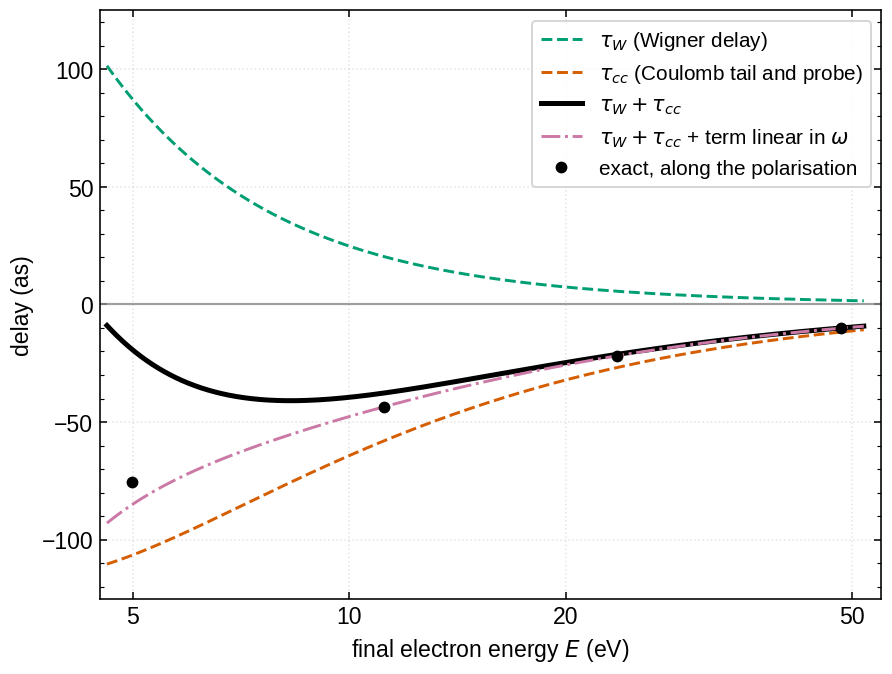

An extreme-ultraviolet photon frees the electron of a hydrogen atom, which then absorbs or emits one photon of a weak 800 nm probe. Interference between the two routes yields a delay, calculated here with a fixed nucleus.

Build it up curve by curve. Teal shows how the phase of the departing electron wave changes with energy. Orange adds the ion's long-range pull, as sampled by the probe. Black is their sum. Pink includes the next term, proportional to the probe frequency $\omega$. The dots come from a calculation without any expansion in $\omega$.

Follow the black curve from right to left: it sinks, turns and climbs. **What does the turn tell you?**

**A.** The true delay is most negative at that energy.

**B.** The teal and orange contributions cancel there.

**C.** Below that energy, teal rises faster than orange falls, but a term missing from the sum outpaces the difference.

**D.** The probe loses its influence on slower electrons, leaving only the teal delay.

**Answer: C.** At the turn, the teal and orange slopes are equal and opposite. Further left teal wins, so black climbs, yet pink keeps falling. Compare the vertical gap between black and pink at 10 eV and at 5 eV: it grows roughly eightfold. Halving the energy multiplies the missing term by $2^3$, so it scales as $\omega/E^3$. At 5 eV it is larger than the black sum it was meant to correct, and the expansion is no longer under control. The leftmost dot misses even the pink curve by about 10 as, so the delay there has to come from the full calculation.

**Why the others fail**

- **A:** The leftmost dot lies far below the bottom of the black curve.
- **B:** Cancellation would put black on the zero line. At the turn, orange is about twice as large as teal.
- **D:** Orange is furthest from zero at the left edge, where the electrons are slowest.